# Self-consistent second-order Green's function: response of the H₂ dissociation curve

## Result

In a spin-orbital basis of size $N_b$ let $G_{pq}(\tau)=-\langle T c_p(\tau)c_q^\dagger(0)\rangle$, and let $\langle pr\|st\rangle$ be antisymmetrized integrals. The second-order self-energy

$$\Sigma^{(2)}_{pq}(\tau)=-\tfrac12\sum\langle pr\|st\rangle\,G_{su}(\tau)G_{tv}(\tau)G_{wr}(-\tau)\,\langle uv\|qw\rangle ,$$

together with the Fock term $\Sigma^{(1)}_{pq}=\sum\langle pr\|qs\rangle G_{sr}(0^-)$ of the current density matrix, is the derivative $\delta\Phi/\delta G$ of one functional. For a self-consistent $G$ it follows that:

1. the electron number $N=\mathrm{Tr}\,G$ equals $-d\Omega/d\mu$, and the interaction adds no source term to $dN/d\tau$;
2. the Galitskii–Migdal energy equals $\Omega+\mu N$ with the Luttinger–Ward $\Omega$ at zero temperature, if $TS\to0$;
3. at $T=0$ and fixed $N$, the first derivative of the energy with respect to a parameter comes from its explicit appearance in the Hamiltonian alone.

The Klein functional at the Hartree–Fock $G$ gives the Hartree–Fock plus MP2 energy for a gapped system at $T\to0$. One time point of $\Sigma^{(2)}$ costs of order $N_b^5$ operations.

## Question and answers

H₂ is modelled by two sites with one orbital each, two electrons, hopping $-t$ and on-site repulsion $U$. Internuclear and intersite repulsion are left out. Stretching acts through

$$t(R)=t_0\,e^{-(R-R_0)/\ell}.$$

The assumed parameters are $t_0=$ 10 eV, $U=$ 10 eV and $\ell=$ 0.8 Å, with $R_0=$ 0.75 Å. The state is spin-unpolarized and symmetric between the sites, at $T=0$. The correlation energy is $E_c=E-E_{HF}$ with $E_{HF}=-2t+U/2$.

How does the self-consistent result respond when one condition is changed?

| Change, starting from $R_0$ | Forecast | Calculated |
|---|---|---|
| A. stretch by 0.2 Å | $E_c$ changes by −0.127 eV | −0.134 eV |
| B. multiply $U$ by 1.1 | $E_c$ changes by −0.109 eV | −0.113 eV |
| C. iterate to self-consistency instead of stopping after one step | $E_c$ rises by 0.0293 eV | 0.0296 eV |
| D. stretch to 4 Å | $E_c$ stays between $-U/2$ and 0 | MP2 reaches −36.3 eV, $-U/2$ is −5 eV |
| E. move $\mu$ inside the gap | $N$ does not change | 0 |
| F. double $N_b$ | cost per time point times $2^5$ | 32 |

In rows A to C the self-consistent energy is taken through order $U^4$ at fixed $t$. All energies are those of the model.

## Proof of the general result

**The functional.** Let $\mathrm{Tr}$ denote $\beta^{-1}\sum_n e^{i\omega_n0^+}$ and the sum over orbitals, with $\beta=1/k_BT$. Define $\Phi=\Phi_1+\Phi_2$ with $\Phi_1=\tfrac12\mathrm{Tr}\,\Sigma^{(1)}G$ and

$$\Phi_2=-\tfrac18\int_0^\beta d\tau\sum\langle pr\|st\rangle G_{su}(\tau)G_{tv}(\tau)G_{wr}(-\tau)G_{qp}(-\tau)\langle uv\|qw\rangle .$$

Thus $\Phi_2=\tfrac14\mathrm{Tr}\,\Sigma^{(2)}G$. Relabelling the indices and exchanging the two vertices maps each of the four lines onto any other, so the four variations are equal and $\delta\Phi_2=\mathrm{Tr}\,\Sigma^{(2)}\delta G$. The two lines of $\Phi_1$ likewise give $\delta\Phi_1=\mathrm{Tr}\,\Sigma^{(1)}\delta G$.

The Klein functional, with $G_0^{-1}=i\omega_n+\mu-h$, is

$$\Omega[G]=\Phi[G]-\mathrm{Tr}\,(G_0^{-1}G-1)+\mathrm{Tr}\ln(-G).$$

Its variation vanishes when $\Sigma=G_0^{-1}-G^{-1}$, which is the Dyson equation. At that point $G_0^{-1}G-1=\Sigma G$, and $\Omega$ takes the Luttinger–Ward form $\Phi-\mathrm{Tr}\,\Sigma G+\mathrm{Tr}\ln(-G)$.

**Response and number.** Since $\Omega$ is stationary, the change of $G$ drops out of every first derivative. Hence $d\Omega/d\mu=-\mathrm{Tr}\,G$, and a change $\delta h$ gives $\delta\Omega=\mathrm{Tr}\,\delta h\,G$.

For a time-dependent one-body field, $G$ depends on two times. Replace it by $e^{\chi(\tau)-\chi(\tau')}G(\tau,\tau')$ with periodic $\chi$. Two lines start and two end at each vertex, so $\Phi$ is unchanged. To first order in $\chi$ this requires

$$\int d\tau'\,\mathrm{tr}\,[\Sigma(\tau,\tau')G(\tau',\tau)-G(\tau,\tau')\Sigma(\tau',\tau)]=0 ,$$

where $\mathrm{tr}$ sums over orbitals. The left side is the interaction's contribution to $dN/d\tau$, up to sign.

**Energy.** Multiply $h$, $\mu$, the interaction $v$ and $T$ by a common factor $s$. Times then scale by $1/s$ and the stationary $\Omega$ by $s$; the constant $\ln s$ in the logarithm drops out because $\sum_n e^{i\omega_n0^+}=0$. Euler's theorem for homogeneous functions gives

$$\Omega=\mathrm{Tr}\,hG-\mu N+(\Phi_1+2\Phi_2)-TS,\qquad S=-\partial\Omega/\partial T .$$

Here $\Phi_1+2\Phi_2=\tfrac12\mathrm{Tr}\,\Sigma G$, so $\Omega+\mu N+TS=\mathrm{Tr}\,hG+\tfrac12\mathrm{Tr}\,\Sigma G$. The right side is the Galitskii–Migdal energy $E$. With $TS\to0$ at $T=0$, a change of a parameter at fixed $N$ gives $\delta E=\delta\Omega+N\delta\mu$. The part of $\delta\Omega$ due to $\delta\mu$ is $-N\delta\mu$, so the part due to the explicit change of the Hamiltonian is left.

**MP2.** At $G_{HF}$ all terms except $\Phi_2$ add up to $E_{HF}-\mu N$ as $T\to0$. In $\Phi_2$ the two forward lines are particles near $\tau=0$ and holes near $\tau=\beta$. The two regions contribute equally:

$$\Phi_2[G_{HF}]=\tfrac14\sum_{ijab}\frac{|\langle ij\|ab\rangle|^2}{\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b}=E_{MP2}.$$

**Cost.** At fixed $\tau$, contract the three propagators with one integral array in succession. Each step has four free indices and one summed index. The final contraction with $\langle uv\|qw\rangle$ has two free and three summed indices. Every step therefore scales as $N_b^5$.

## The stretched pair

**Equations.** For on-site repulsion between opposite spins, the self-energy between sites $i$ and $j$ is $\Sigma_{ij}(\tau)=-U^2G_{ij}(\tau)^2G_{ji}(-\tau)$. Each site holds half an electron per spin, so the Fock term is the constant $U/2$. Take $\mu=U/2$ and measure frequencies from it. The Hartree–Fock levels are then $-t$ (bonding, $+$) and $t$ (antibonding, $-$).

For $\tau>0$ write $x=-G_+(\tau)$ and $y=-G_-(\tau)$. Particle-hole symmetry gives $G_+(-\tau)=y$ and $G_-(-\tau)=x$. Changing from sites to orbitals yields

$$\Sigma_+(\tau)=-\tfrac{U^2}{4}(y^3+3x^2y),\qquad \Sigma_-(\tau)=-\tfrac{U^2}{4}(x^3+3xy^2),$$

$$\Phi_2=-\tfrac{U^2}{4}\int_0^\infty(x^4+6x^2y^2+y^4)\,d\tau .$$

Hartree–Fock has $x=0$ and $y=e^{-t\tau}$. Hence, with complex frequency $z$,

$$\Sigma_+(z)=\frac{U^2/4}{z-3t},\qquad \Sigma_-(z)=\frac{U^2/4}{z+3t},\qquad E_{MP2}=-\frac{U^2}{16t}.$$

**Fourth order.** Let $G=G_{HF}+\delta$. To the required order, the part of the Klein functional beyond $E_{HF}$ is

$$\Phi_2[G_{HF}]+\mathrm{Tr}\,\Sigma^{(2)}\delta-\tfrac12\mathrm{Tr}\,(G_{HF}^{-1}\delta)^2 .$$

It is stationary at $\delta=G_{HF}\Sigma^{(2)}G_{HF}$. With $Q=\mathrm{Tr}\,(\Sigma^{(2)}G_{HF})^2$ the fourth-order energy is $Q/2$. Two spins and two orbitals contribute equally. Closing the frequency contour around the pole at $-t$ gives

$$Q=4\,\frac{U^4}{16}\,\frac{1}{32t^3}=\frac{U^4}{128t^3},\qquad E_c=-\frac{U^2}{16t}+\frac{U^4}{256t^3}+O(U^6).$$

**Check by the other energy formula.** Let $d=1-n_+$ be the depletion of the bonding orbital per spin. The Galitskii–Migdal formula reads $E_c=4td+\tfrac12\mathrm{Tr}\,\Sigma^{(2)}G$. The correction $\delta$ for the bonding orbital is

$$\frac{U^2/4}{(z+t)^2(z-3t)}=\frac{U^2}{4}\left[-\frac{1}{4t(z+t)^2}-\frac{1}{16t^2(z+t)}+\frac{1}{16t^2(z-3t)}\right].$$

Its last term gives $d=U^2/64t^2$ at lowest order. Inserting $\delta$ into the time-domain equations changes the bonding self-energy by

$$\Sigma_+'(z)=U^4\left[\frac{3}{64t(z-3t)^2}-\frac{3}{256t^2(z-3t)}+\frac{3}{256t^2(z+5t)}\right].$$

The next occupation change is the sum of the residues of $G_{HF}^2\Sigma_+'+G_{HF}^3(\Sigma_+)^2$ at $-t$ and $-5t$, which is $3U^4/(4^5t^4)$. Therefore

$$d=\frac{U^2}{64t^2}-\frac{3U^4}{4^5t^4}+O(U^6).$$

The fourth-order part of $4td$ is $-3U^4/256t^3$. The interaction part is $2\Phi_2[G]$, whose fourth-order term is $2Q=4U^4/256t^3$. Their sum is $U^4/256t^3$, the Klein value.

## The changes one by one

**A. Stretching.** *Reasoning.* Stretching lowers $t$. By stationarity $\partial E_c/\partial t=4d$, so $dE_c/dR=-4td/\ell$. Since $d>0$ here, correlation deepens. The forecast for 0.2 Å is −0.127 eV.

*Calculation.* The hopping falls from 10 to 7.79 eV, and $E_c$ goes from −0.586 to −0.720 eV, a change of −0.134 eV. The slope of the whole model energy is $dE/dR=(2t/\ell)(1-2d)$. Correlation thus weakens the inward pull by the fraction $2d$, which is 2.54 percent at $R_0$.

**B. Stronger repulsion.** *Reasoning.* The explicit derivative gives $U\,dE_c/dU=\tfrac12\mathrm{Tr}\,\Sigma^{(2)}G=2\Phi_2$. The integrand of $\Phi_2$ is a sum of squares with a negative prefactor, so $E_c$ falls. With $2\Phi_2=-U^2/8t+U^4/64t^3$ the forecast is −0.109 eV.

*Calculation.* Evaluating $E_c$ at the larger $U$ gives a change of −0.113 eV.

**C. Closing the loop.** *Reasoning.* One step uses $\Sigma^{(2)}[G_{HF}]$ in the Dyson equation. In $\tfrac12\mathrm{Tr}\,\Sigma^{(2)}G$ it dresses one of four equivalent lines, which adds $Q/2$; self-consistency dresses all four and adds $2Q$. As $Q>0$, the interaction energy rises on closing the loop.

The size follows from the one-step energy. Its bonding poles solve $(z+t)(z-3t)=U^2/4$, so $z=t\pm c$ with $c=\tfrac12\sqrt{U^2+16t^2}$; the antibonding poles are $-t\pm c$. The Galitskii–Migdal sum over occupied poles gives $E=U/2-c$, equal to the lowest eigenvalue of the two-site Hamiltonian. Hence

$$E_c^{\text{one step}}=2t-\tfrac12\sqrt{U^2+16t^2}=-\frac{U^2}{16t}+\frac{U^4}{4^5t^3}+O(U^6).$$

The forecast for the rise is $3U^4/(4^5t^3)$, or 0.0293 eV.

*Calculation.* The fourth-order self-consistent value minus the closed one-step value is 0.0296 eV at $R_0$ and 0.0630 eV after the stretch of change A. In this model self-consistency makes the energy formulas agree, yet it moves the energy away from the eigenvalue. Without it they disagree: the Klein functional at $G_{HF}$ gives −0.625 eV, the one-step Galitskii–Migdal formula −0.616 eV.

**D. Stretching to dissociation.** *Reasoning.* MP2 diverges as $t\to0$. The self-consistent energy obeys

$$-\frac U2\le E_c\le0 .$$

For the upper bound, integrate $dE_c/dU=2\Phi_2/U\le0$ from $U=0$ along the solution connected to $G_{HF}$.

For the lower bound, take a symmetric solution with a positive semidefinite spectral matrix $A(\omega)$, and let $h_F$ be the Fock matrix measured from $\mu$. The equal-time values $\mp\tfrac12$ of the site propagator give $\Sigma_{ii}$ the total weight $U^2/4$. The Dyson equation then gives $\int\mathrm{tr}\,(\omega-h_F)A(\omega-h_F)\,d\omega=U^2$ for two sites and two spins, and particle-hole symmetry puts half of it on the occupied side. The occupied weight of $A$ is 2. By the Cauchy–Schwarz inequality

$$|\mathrm{Tr}\,\Sigma^{(2)}G|=\left|\int_{\rm occ}\mathrm{tr}\,(\omega-h_F)A\,d\omega\right|\le\sqrt{2\cdot U^2/2}=U .$$

Since $4td\ge0$, the lower bound follows.

*Calculation.* The MP2 value $-U^2/16t$ leaves the allowed interval at $t=U/8$, which is reached at $R=$ 2.41 Å. At 4 Å it is −36.3 eV, while the self-consistent value cannot lie below −5 eV.

MP2 and the one-step Galitskii–Migdal energy are compared here with the two bounds on the self-consistent $E_c$, as the pair is stretched at fixed $U=$ 10 eV, $t_0=$ 10 eV, $\ell=$ 0.8 Å and $R_0=$ 0.75 Å. The MP2 curve drops through the lower bound at 2.41 Å and keeps steepening, whereas the one-step curve, which is the exact correlation energy of the model, stays between the bounds and flattens towards $-U/2$.

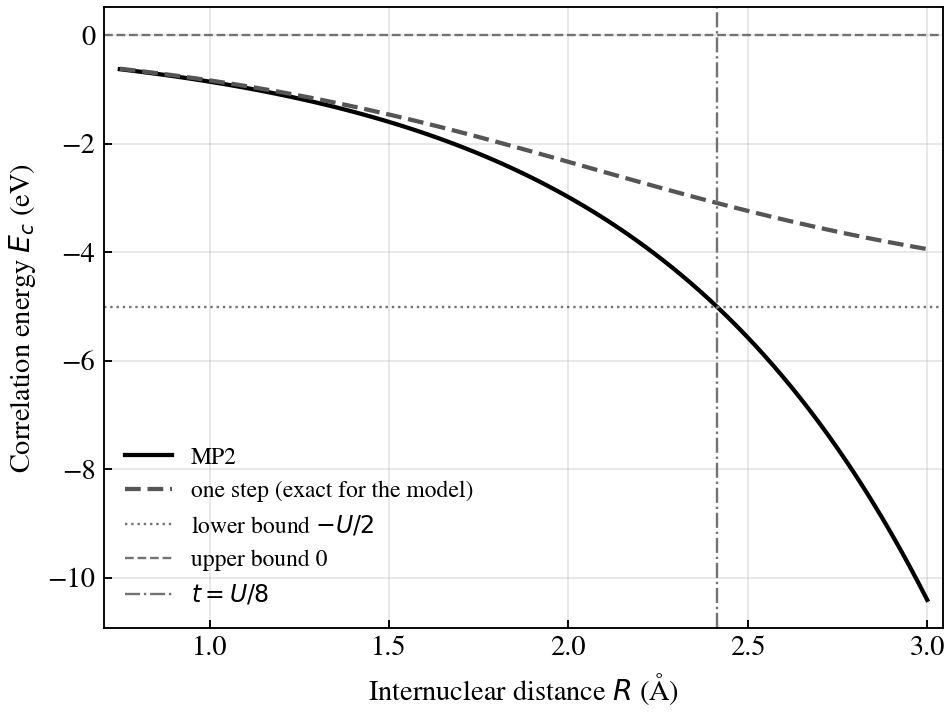

**E. Moving the chemical potential.** *Reasoning.* Let no spectral weight lie between $\mu$ and $\mu+\delta\mu$. At $T=0$ the new solution is $e^{\delta\mu\,\tau}G(\tau)$: two forward lines and one backward line give $\Sigma^{(2)}$ the same factor, which shifts $z$ to $z+\delta\mu$ in the Dyson equation.

*Calculation.* At equal times the factor is 1. The density matrix, the Fock term and $N$ are unchanged, so the response of $N$ is 0.

**F. Doubling the basis.** *Reasoning.* Every contraction has five running indices, so the cost must rise more steeply than the number of orbitals.

*Calculation.* The ratio is $(2N_b)^5/N_b^5=$ 32 at each time point. Doubling the number of time points as well gives 64.